Dear colleague,

Normal dielectric saturation, a permittivity that falls as the field rises, is a statement about the fluctuations of the sample's dipole moment at zero field: their fourth moment lies below the value that a Gaussian distribution would give. The derivation below establishes this and shows how the shape of the sample enters. It ends with a model polar liquid built on the pattern of diethyl ether.

## Premises and conventions

1. The sample is an isotropic fluid at fixed temperature $T$, volume $V$ and number of molecules $N$. I write $\beta = 1/(k_BT)$ and $n=N/V$. The density cannot respond to the field, so electrostriction is excluded.
2. The statistics are classical. A uniform field $E_0$ along $z$, produced by fixed external sources, adds the energy $-M_zE_0$ to the field-free energy $H_0$. The total moment $M_z$ is a function of the coordinates and does not itself contain $E_0$.
3. The sample is an ellipsoid in vacuum with a principal axis along $z$ and depolarisation factor $L$ for that axis, $0\le L\le 1$. The energy $H_0$ includes the dipolar interactions within this ellipsoid, so zero-field averages depend on $L$.
4. The sample is large enough for a local material relation to hold, and the response can be expanded in powers of the field. In SI units, with $E$ the macroscopic (Maxwell) field inside the sample,

$$P=\varepsilon_0(\varepsilon-1)E+\chi_3E^3+\dots,\qquad \varepsilon>1 .$$

Here $\varepsilon$ is the relative permittivity at vanishing field. Negative $\chi_3$ means normal saturation.

## Step 1: the response to the applied field

Let $\langle\cdot\rangle$ denote an average at $E_0=0$, and put $s=\beta E_0$. The partition function in the field, divided by its zero-field value, is

$$\frac{Z(s)}{Z(0)}=\langle e^{sM_z}\rangle
=1+\frac{s^2}{2}\langle M_z^2\rangle+\frac{s^4}{24}\langle M_z^4\rangle+\dots$$

The odd moments vanish because, in an isotropic fluid, $M_z$ and $-M_z$ are equally probable. Using $\ln(1+u)=u-u^2/2+\dots$ and collecting terms through $s^4$ gives

$$\ln\frac{Z(s)}{Z(0)}=\frac{s^2}{2}\langle M_z^2\rangle
+s^4\left[\frac{\langle M_z^4\rangle}{24}-\frac{\langle M_z^2\rangle^2}{8}\right]+\dots$$

The bracket equals $\left(\langle M_z^4\rangle-3\langle M_z^2\rangle^2\right)/24$. Differentiating $\ln Z$ with respect to $s$ brings down one factor $M_z$ and therefore yields the mean moment in the field. Division by $V$ gives

$$P=a_1E_0+a_3E_0^3+\dots,$$

$$a_1=\frac{\beta\langle M_z^2\rangle}{V},\qquad
a_3=\frac{\beta^3}{6V}\left(\langle M_z^4\rangle-3\langle M_z^2\rangle^2\right).$$

These coefficients describe the response to $E_0$, the field of the external sources. The material relation uses $E$, so one more step is needed.

## Step 2: from the applied field to the field inside

A uniformly polarised ellipsoid produces the uniform internal field $-LP/\varepsilon_0$ along the chosen axis. Hence

$$E=E_0-\frac{LP}{\varepsilon_0}.$$

A uniform $P$ is consistent with a nonlinear material too: uniform $P$ gives uniform $E$, and the local relation then returns uniform $P$.

Insert $P=a_1E_0+a_3E_0^3$ into this equation:

$$E=\left(1-\frac{La_1}{\varepsilon_0}\right)E_0-\frac{La_3}{\varepsilon_0}E_0^3+\dots$$

Now put this $E$ into the material relation and compare powers of $E_0$. The first power gives

$$a_1=\varepsilon_0(\varepsilon-1)\left(1-\frac{La_1}{\varepsilon_0}\right)
\quad\Longrightarrow\quad
a_1=\frac{\varepsilon_0(\varepsilon-1)}{1+L(\varepsilon-1)} .$$

It follows that

$$1-\frac{La_1}{\varepsilon_0}=\frac{1}{1+L(\varepsilon-1)} .$$

The third power has two contributions: the linear susceptibility acting on the cubic part of $E$, and $\chi_3$ acting on the cube of its linear part. Thus

$$a_3=-L(\varepsilon-1)a_3+\frac{\chi_3}{[1+L(\varepsilon-1)]^3}.$$

Moving the first term to the left supplies one more factor:

$$\boxed{\;\frac{\beta^3}{6V}\left(\langle M_z^4\rangle-3\langle M_z^2\rangle^2\right)
=\frac{\chi_3}{[1+L(\varepsilon-1)]^4}\;}$$

The fourth power therefore has a plain origin. Three factors come from the reduction of the field that drives the nonlinearity. The fourth comes from the depolarising field of the nonlinear polarisation itself.

## What the formula says about the fluctuations

Since $\varepsilon>1$ and $L\ge0$, the denominator is positive. The sign of $\chi_3$ is the sign of $\langle M_z^4\rangle-3\langle M_z^2\rangle^2$, whatever the ellipsoid. For a Gaussian distribution of zero mean this difference vanishes. Normal saturation thus means a negative fourth cumulant, and a change of shape alters its size but not its sign.

The permittivity can be eliminated. With the relation for $1-La_1/\varepsilon_0$ found above,

$$\chi_3=\frac{\beta^3}{6V}\,
\frac{\langle M_z^4\rangle-3\langle M_z^2\rangle^2}
{\left[1-L\beta\langle M_z^2\rangle/(\varepsilon_0V)\right]^4}.$$

Second and fourth moments from one and the same ellipsoid thus determine the material coefficient. At fixed shape, $\langle M_z^2\rangle$ grows as $V$, so each term in the numerator grows as $V^2$, while their difference grows as $V$. The relative difference that a computation has to resolve falls as $1/V$.

The same equations cover two ways of driving a filled parallel-plate cell, if its field is taken as uniform:

- **Fixed voltage.** The voltage divided by the plate distance is $E$ itself. The cubic coefficient is $\chi_3$, as for $L=0$.
- **Fixed free charge.** The displacement $D=\varepsilon_0E+P$ is fixed. With $E_0=D/\varepsilon_0$ one has $E=E_0-P/\varepsilon_0$, which is the case $L=1$. The cubic coefficient with respect to $D/\varepsilon_0$ is $\chi_3/\varepsilon^4$.

## Step 3: independent dipoles

Take $N$ rigid dipoles of moment $\mu$, each free to point in any direction and without interaction. Then $M_z=\mu\sum_i c_i$, where $c_i=\cos\theta_i$ is uniformly distributed between $-1$ and $1$. For one dipole,

$$\langle c^2\rangle=\frac12\int_{-1}^{1}c^2\,dc=\frac13,\qquad
\langle c^4\rangle=\frac12\int_{-1}^{1}c^4\,dc=\frac15 .$$

In the fourth power of the sum, terms with an odd power of any $c_i$ average to zero. There remain $N$ terms $c_i^4$, and for each of the $N(N-1)/2$ pairs the term $6c_i^2c_j^2$:

$$\langle M_z^4\rangle=\mu^4\left[\frac N5+\frac{3N(N-1)}{9}\right],\qquad
3\langle M_z^2\rangle^2=\mu^4\,\frac{3N^2}{9}.$$

The terms in $N^2$ cancel, and the difference is

$$\langle M_z^4\rangle-3\langle M_z^2\rangle^2
=N\mu^4\left(\frac15-\frac13\right)=-\frac{2N\mu^4}{15}.$$

Without interaction there is no depolarising field, so each dipole feels the field $E$ that is applied to it. Step 1 then gives the polarisation $P_0(E)$ of free dipoles:

$$P_0(E)=\frac{n\mu^2}{3k_BT}E-\frac{n\mu^4}{45(k_BT)^3}E^3+\dots$$

To give this model a shape, I add one interaction: the energy of the moment in its own depolarising field,

$$U_L=\frac{LM_z^2}{2\varepsilon_0V}.$$

The factor $1/2$ is that of a self-energy. Let $W_0(M)$ be the probability density of $M_z=M$ for free dipoles. In a large sample the mean moment sits at the maximum of the weight. For free dipoles in a field $E$ the weight is $W_0e^{\beta ME}$, so at $M=VP_0(E)$

$$\frac{d\ln W_0}{dM}=-\beta E .$$

With $U_L$ and the applied field $E_0$, the maximum of $W_0\exp(\beta ME_0-\beta U_L)$ obeys

$$\frac{d\ln W_0}{dM}=-\beta\left(E_0-\frac{LM}{\varepsilon_0V}\right).$$

Comparison of the two conditions gives $P=P_0(E)$ with $E=E_0-LP/\varepsilon_0$. The material relation is the same for every $L$, and its coefficients are

$$\varepsilon-1=\frac{n\mu^2}{3\varepsilon_0k_BT},\qquad
\boxed{\;\chi_3=-\frac{n\mu^4}{45(k_BT)^3}\;}$$

Here $n$ is the number density. The negative sign comes from $1/5<1/3$: for a uniformly distributed $\cos\theta$, the fourth moment $1/5$ lies below the Gaussian value $3(1/3)^2=1/3$.

## Numerical illustration: a model ether

Consider a liquid of rigid dipoles that obeys the model of Step 3, at 300 K. I assume a dipole moment of 4 × 10⁻³⁰ C m and a number density of 6 × 10²⁷ m⁻³. The results belong to this model and are not measured properties of diethyl ether.

The permittivity is $\varepsilon=$ 1.87, and the cubic coefficient is $\chi_3=$ −4.80 × 10⁻³¹ C m V⁻³.

Differentiating the material relation gives the permittivity for a small additional field parallel to a steady field $E$:

$$\frac{1}{\varepsilon_0}\frac{dP}{dE}+1=\varepsilon+\Delta\varepsilon,\qquad
\Delta\varepsilon=\frac{3\chi_3E^2}{\varepsilon_0}.$$

For a steady internal field of 10⁷ V/m, the ratio $\mu E/(k_BT)$ is 0.00966, and $\Delta\varepsilon=$ −1.63 × 10⁻⁵. The change is negative, which is normal saturation.

The response to an applied field $E_0$ depends on the shape:

| Sample | $L$ | $[1+L(\varepsilon-1)]^4$ | $a_3$ in C m V⁻³ |
|---|---:|---:|---:|
| long needle along the field | 0 | 1 | −4.80 × 10⁻³¹ |
| sphere | 1/3 | 2.78 | −1.73 × 10⁻³¹ |
| thin plate normal to the field | 1 | 12.3 | −3.91 × 10⁻³² |

All three rows describe one liquid with one $\chi_3$. At equal applied field, the cubic coefficient of the plate is smaller in magnitude than that of the needle by the factor 12.3. A cubic signal recorded against $E_0$ must therefore be multiplied by the factor in the third column before it is reported as $\chi_3$.

How much of the material's cubic coefficient survives in the response to the applied field when the shape of the sample changes? The plot shows $a_3/\chi_3=[1+L(\varepsilon-1)]^{-4}$ against $L$ for the model ether, with $\varepsilon$ fixed at 1.87, and for permittivities of 4 and 10. Every curve starts at 1 for the needle and falls towards the plate, where the model ether keeps a fraction 0.0813 of $\chi_3$; at each $L>0$ a higher permittivity leaves a smaller fraction.

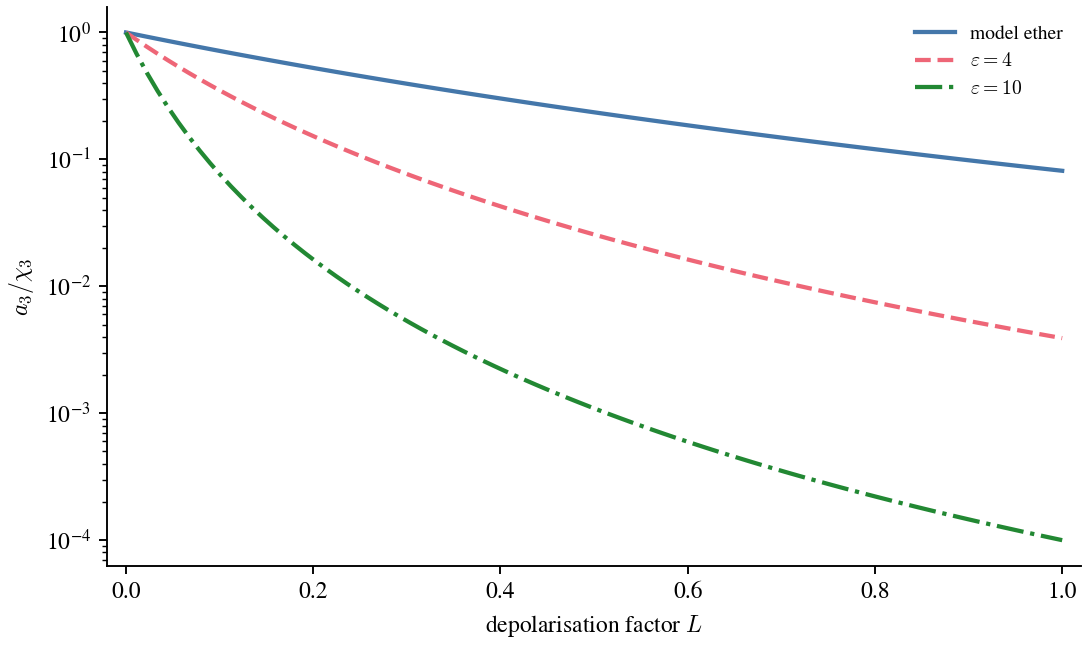

